Adding orbitals to a correlated calculation can bring its energy to rest at a wrong value. We traced the origin of this residual error in a two-electron atom in its singlet $1s^2$ state, treated to second order in the electron repulsion. The orbitals are the natural orbitals of the first-order pair function, with angular momentum $l$ and $\nu$ radial nodes, grouped in shells $n=\nu+l+1$. Starting from the complete shells $n\le4$, we added further shells either whole or under one of two limits, each of which admits four radial functions per new shell.

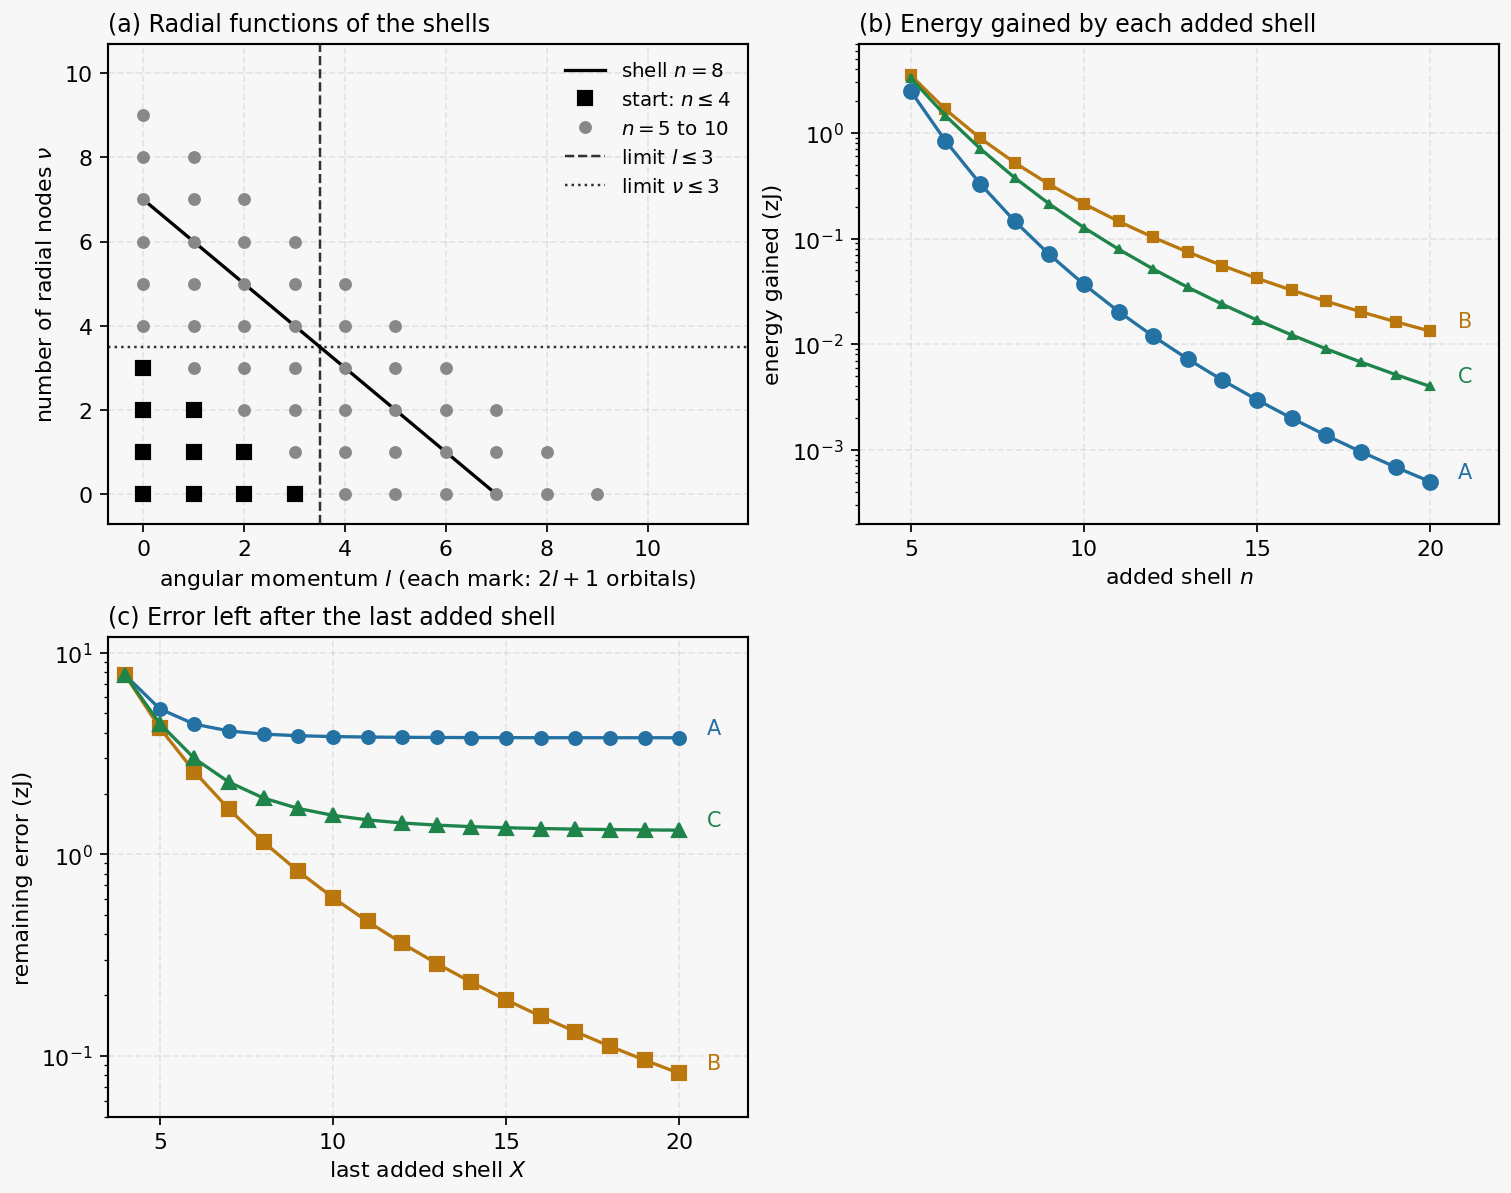

**Figure 1.** Complete and restricted growth of an orbital set. **(a)** Radial functions of the starting set (black squares) and of shells 5 to 10 (grey); the solid line joins the members of shell 8. **(b)** Energy gained from each added shell and **(c)** error left when shell $X$ is the last one added, for shells restricted to $l\le3$ (A, blue), complete shells (B, orange) and shells restricted to $\nu\le3$ (C, green). Orbital contributions come from a short-wave approximation, interpolated in $l/n$, with the $s$ contributions shifted to match numerically computed orbitals. Errors are relative to the sum over all shells in the same model; $1\ \mathrm{zJ}=10^{-21}$ J. Both energy axes are logarithmic.

Curves A and C level off in Fig. 1c because each limit permanently shuts out orbitals that the pair function contains. A limit on $l$ withholds angular detail, and a limit on $\nu$ withholds radial detail. Each natural orbital contributes its own share of the energy, without cross terms, so the retained orbitals cannot make up for an omitted one. The height of each plateau is therefore the sum of the omitted shares. It is also insensitive to further growth: the last gain of A in Fig. 1b is about $5\times10^{-4}$ zJ, and if the gains continue to fall as $n^{-6}$, all later shells together add only about $20/5=4$ times that, or 0.002 zJ. The plateau of A is more than a thousand times higher. A vanishing gain per shell thus shows that the permitted functions are exhausted, while the error remains.

Shell 8 shows why the two plateaus differ. Its line in Fig. 1a passes through the crossing of the two limits, which divide its eight radial functions into two groups of four. Each function stands for $2l+1$ orbitals, so the group left of the dashed line holds $1+3+5+7=16$ orbitals and the group below the dotted line $9+11+13+15=48$. Accordingly, the blue and green values at $n=8$ in Fig. 1b add up to the orange one. Their ratio, about 2.6, is close to the ratio of orbital numbers, 3. The low-$l$ orbitals of this shell are individually slightly more effective, but they are too few.

The same counting explains the slopes. The pair function has a kink where the two electrons meet, which makes the share of one orbital fall only as a power of $n$, roughly $n^{-6}$. A new shell supplies 16 orbitals under the $l$ limit, $8n-16$ under the $\nu$ limit and $n^2$ when complete. The gains should then approach $n^{-6}$, $n^{-5}$ and $n^{-4}$, falling by factors of 64, 32 and 16 when $n$ doubles. Between $n=10$ and $n=20$, Fig. 1b gives about 70, 30 and 16; A is somewhat steeper because its low-$l$ orbitals have not yet reached their limiting power.

The price of an unbalanced set can be read by extending the final levels of A and C leftwards in Fig. 1c until they meet B. Complete shells are already below the level of A at $X=6$, with 91 orbitals, whereas A has used 286 by $X=20$. They are below the level of C at $X=8$, with 204 orbitals against 1374. These counts apply to natural orbitals; finite Gaussian sets need not reproduce them. Within this model, the error vanishes only if angular and radial detail grow together.